Why does the semi-integral of a copper deposition sweep level off at the same height for every sweep rate?

I sweep a copper electrode cathodically at 100 mV/s in a still sulfate bath with 10 mM Cu(II) and excess supporting electrolyte. The current peaks and decays, but its semi-integral rises to a plateau. What sets the height, how do sweep rate, kinetics and bath depth enter, and where do the regimes change?

ANSWER

The plateau height is m∞ = nFc√D. Sweep rate and kinetics decide when it is reached; a finite bath depth decides how long it lasts.

Premises and conventions

Cu²⁺ moves by planar diffusion with constant D from a uniform initial concentration c, and n = 2. The deposition current density j is positive for reduction, with charging current removed, and all of it consumes Cu²⁺. Define

m(t) = (1/√π) ∫₀ᵗ j(τ)/√(t−τ) dτ.

For a deep bath, the Laplace-transformed diffusion equation (variable s) has the bounded solution c/s − A exp(−x√(s/D)). The surface flux condition gives A = j̄/(nF√(sD)). Since j̄/√s is the transform of m,

cs(t) = c − m(t)/(nF√D).

No potential programme or rate law was used. Whenever cs = 0, m = m∞; while cs stays at zero, m stays there.

Dimensional analysis

m has units A s^½ m⁻². From nF (C/mol), c (mol/m³) and D (m²/s), the one product of powers with these units is nFc√D. The transform supplies the factor 1.

For the sweep, take a copper surface of unit activity, dilute-solution Nernst behaviour and no ohmic drop. Start at the equilibrium potential of the bath, so the cathodic overpotential is η = vt. First-order kinetics with a back reaction read

j = nFk₀[cs e^(αξ) − c e^(−(1−α)ξ)], 0 < α < 1,

where α multiplies the full nF/RT. The dimensionless groups are

ξ = σt, with σ = nFv/(RT)
Λ = k₀/√(Dσ)
y = j/(nFc√(Dσ))

together with α. Write u = cs/c = 1 − m/m∞. The rate law becomes

m/m∞ = 1 − e^(−ξ) − (y/Λ)e^(−αξ).   (1)

The second term is the equilibrium residue of ions at the surface, the third the kinetic residue.

Small ξ: the foot of the wave

At fixed Λ, u starts at 1, so y ≈ Λξ. Semi-integration gives m/m∞ ≈ 4Λξ^(3/2)/(3√π). Putting this depletion back into the rate law lowers y by 4Λ²ξ^(3/2)/(3√π), hence

m/m∞ = 4Λξ^(3/2)/(3√π) − Λ²ξ²/2 + O(ξ^(5/2)).

Large Λ: fast kinetics

At fixed ξ > 0, (1) tends to m/m∞ = 1 − e^(−ξ). Its semi-derivative is

y₀ = (2/√π) e^(−ξ) ∫₀^√ξ exp(p²) dp,

so the leading correction to m/m∞ is −(y₀/Λ)e^(−αξ). Two crossovers follow.

• Early: the foot law meets the fast law m/m∞ ≈ ξ at ξ = 9π/(16Λ²).
• Late: y₀ → 1/√(πξ), so the two residues are equal when Λ√(πξ) = e^((1−α)ξ). Beyond the later root, the kinetic residue is the larger.

Small Λ: slow kinetics

Let Λ → 0 with z = Λe^(αξ)/√α held fixed. Then ξ → ∞, the back reaction drops out, and the start of the sweep may be moved to −∞. Now y = √α z u, and semi-integrating e^(kαξ) from −∞ divides it by √(kα). Matching powers of z gives

u = G(z) = Σ (−z)^k/√(k!), k = 0, 1, 2, …

For small z, m/m∞ = z − z²/√2 + …. For large z, 1 − u resembles a unit step in ln z located near ln z = 0. The semi-derivative of such a step is 1/√(π ln z), and it equals zu. To leading order, therefore,

1 − m/m∞ ≈ 1/(z√(π ln z)).

Slow kinetics delay the plateau without lowering it.

Where fast and slow kinetics meet

Half depletion (m = m∞/2) occurs at

fast: η½ = (RT/nF) ln 2
slow: η½ = (RT/αnF) ln(z½√α/Λ), with G(z½) = 1/2 and z½ = 0.813.

The two expressions agree at Λ× = z½√α/2^α. Since Λ ∝ v^(−1/2), the fast value is independent of v, while the slow value grows by RT ln 10/(2αnF) per decade of v.

Finite bath depth L

Put an impermeable wall at x = L and hold cs = 0 from t = 0. The transform becomes m̄/m∞ = tanh(q)/s, with q = L√(s/D). Expanding for large and small q gives

Dt ≪ L²: m/m∞ ≈ 1 − 2 erfc(L/√(Dt))
Dt ≫ L²: m/m∞ ≈ [L/√(πDt)] [1 + L²/(6Dt)].

The leading forms, 1 and L/√(πDt), meet at t× = L²/(πD). A shallow bath thus turns the plateau into a t^(−1/2) decay: the stock of ions runs out.

For a sweep with falling cs(t), linearity makes m a weighted sum of such step responses, each started later. In the short-time regime its depth loss is therefore at most the step's loss at the same t.

Scaling summary

• Concentration: m∞ ∝ c. If the forward rate at a given electrode potential does not depend on c, the Nernst shift of the starting potential makes k₀ ∝ c^(−α).
• Diffusivity: m∞ ∝ √D, Λ ∝ 1/√D at fixed k₀, and t× ∝ 1/D.
• Sweep rate: m∞ ∝ v⁰. In both kinetic limits the peak current scales as √v, with y_peak = 0.611 (fast) and 0.496√α (slow).
• Temperature: at fixed D and k₀, m∞ does not change, while σ ∝ 1/T.

Numbers for the 100 mV/s sweep

Take T = 298.15 K and a sweep ending at η = 400 mV. The model parameters are assumed: D = 6 × 10⁻¹⁰ m²/s, k₀ = 10⁻⁶ m/s, α = 0.25 and L = 0.2 mm. The results are those of this model bath.

• Plateau: m∞ = 4.73 mA s^½ cm⁻².
• Sweep scales: RT/(nF) = 12.8 mV and σ = 7.78 s⁻¹.
• Kinetics: Λ = 0.0146, against Λ× = 0.342. This sweep lies on the slow side; the crossover sweep rate is 0.183 mV/s.
• Half depletion, slow limit: η½ = 171 mV, moving by 59.2 mV per decade of v.
• Current peak, slow limit: 3.27 mA/cm² at η = 222 mV.
• Within 1 % of the plateau: η ≈ 357 mV from the leading large-z law, before the sweep ends.
• Depth: the sweep lasts 4 s, against t× = 21.2 s. The short-time bound on the fractional depth loss is 1.6 × 10⁻⁸.

At 100 mV/s the model therefore reaches its plateau late because of kinetics, but before the finite depth can pull it down. Its height still measures c√D.

Sweep rate v is 10, 100 and 1000 mV/s in the three curves of m/m∞ against η, which show the slow-kinetics limit 1 − G(z) for a deep bath with T = 298.15 K, D = 6 × 10⁻¹⁰ m²/s, k₀ = 10⁻⁶ m/s and α = 0.25 held fixed. A faster sweep shifts the rise to larger η, but all three curves approach the same plateau.

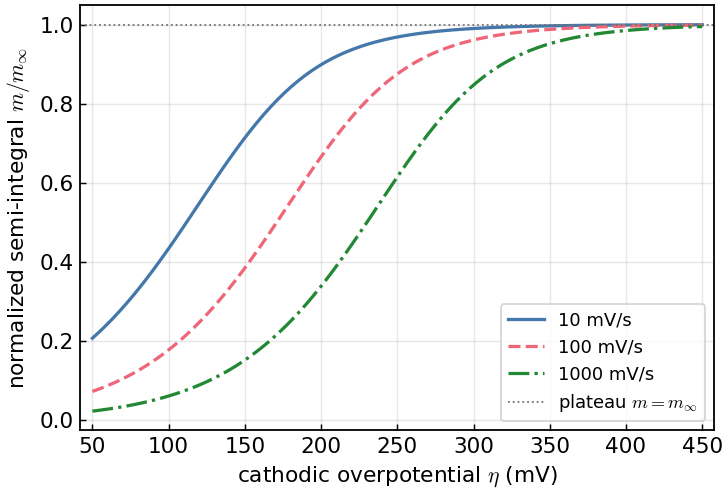

